# Is a non-Hermitian sphere block in LAPW a bug?

**Question:** My Laplacian-form sphere matrix changes when I swap $K$ and $K'$. Can I use this figure to decide whether the code is wrong?

**Reply:** Yes, for the $l=0$ part, by comparing areas. The arrows belong to two plane waves in a model cubic crystal (lattice constant 5 bohr, a smooth potential well in each sphere). Panel (a) holds each wave's $l=0$ radial value $s$ and slope $t$ at the sphere radius $R$. Panel (b) holds the coefficients that reproduce them inside, in $au+b\dot u$. Here $u$ is the normalized radial solution at a fixed energy $E$, and $\dot u$ is its energy derivative.

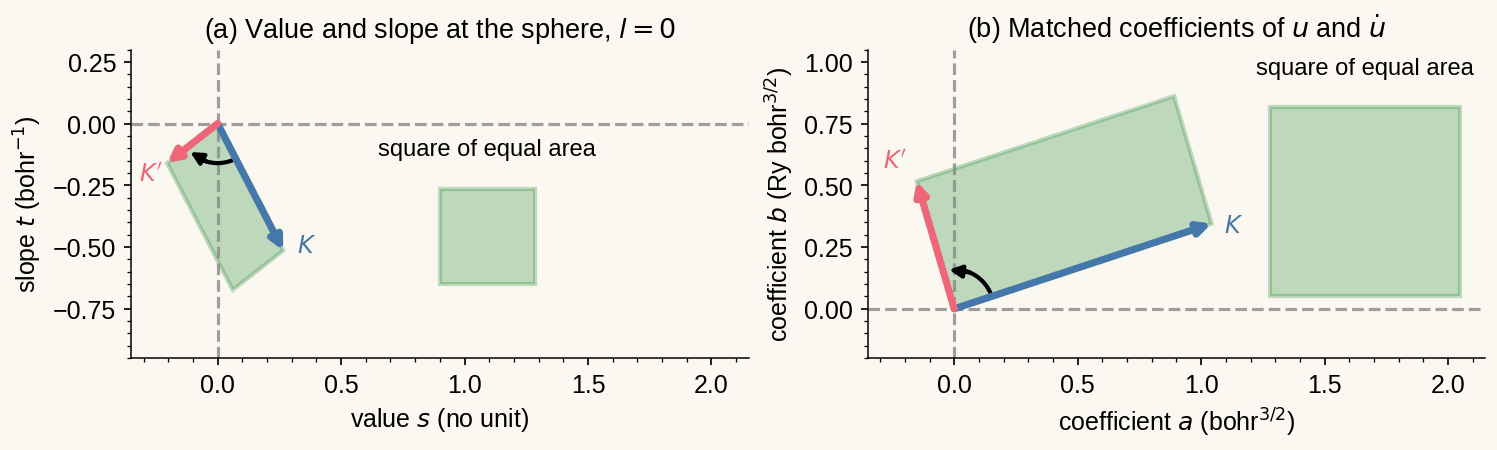

Start with panel (b). In the sphere element, the only term that changes under a swap is $a\tilde b$, with the tilde marking $K'$. The asymmetry is therefore

$$a\tilde b-b\tilde a,$$

which is the signed area of the green parallelogram, positive if the turn from $K$ to $K'$ is anticlockwise. The black arc gives the sign and the square gives the size: its side is about 0.77, so the area is about 0.59 Ry bohr³. Multiply by the $l=0$ prefactor $4\pi/\Omega$, with cell volume $\Omega=125$ bohr³:

$$\frac{4\pi}{125}\times0.59\approx0.06\ \text{Ry}.$$

So an asymmetry of this size is what correct code should give for this pair.

Now use panel (a) as an independent check. Both panels have the same scale, so estimate how many of the small squares would cover the large one. That number is $R^2$ in bohr², and its square root is the sphere radius. The black arcs turn in opposite senses, which supplies a minus sign:

$$a\tilde b-b\tilde a=-R^2\,(s\tilde t-t\tilde s).$$

The factor is so simple because $u$ is normalized. Differentiating the radial equation with respect to energy then fixes $R^2(u'\dot u-u\dot u')=1$ at the sphere, whatever the potential.

This gives you a sharp test. Change $E$ or the well depth, keeping $R$ and the two plane waves. Panel (a) stays put, since it contains only plane waves. The arrows in (b) can change length and direction, but their signed area can't change. **If your $l=0$ asymmetry moves, look for a bug in the matching or in the normalization of $u$.**

Don't "repair" the sphere block by symmetrizing it alone. The interstitial Laplacian piece has an asymmetry too, and the two cancel once all $l$ are summed. With a finite angular cutoff a remainder survives, so judge Hermiticity on the total matrix, with the cutoff well above the largest $KR$ in your basis.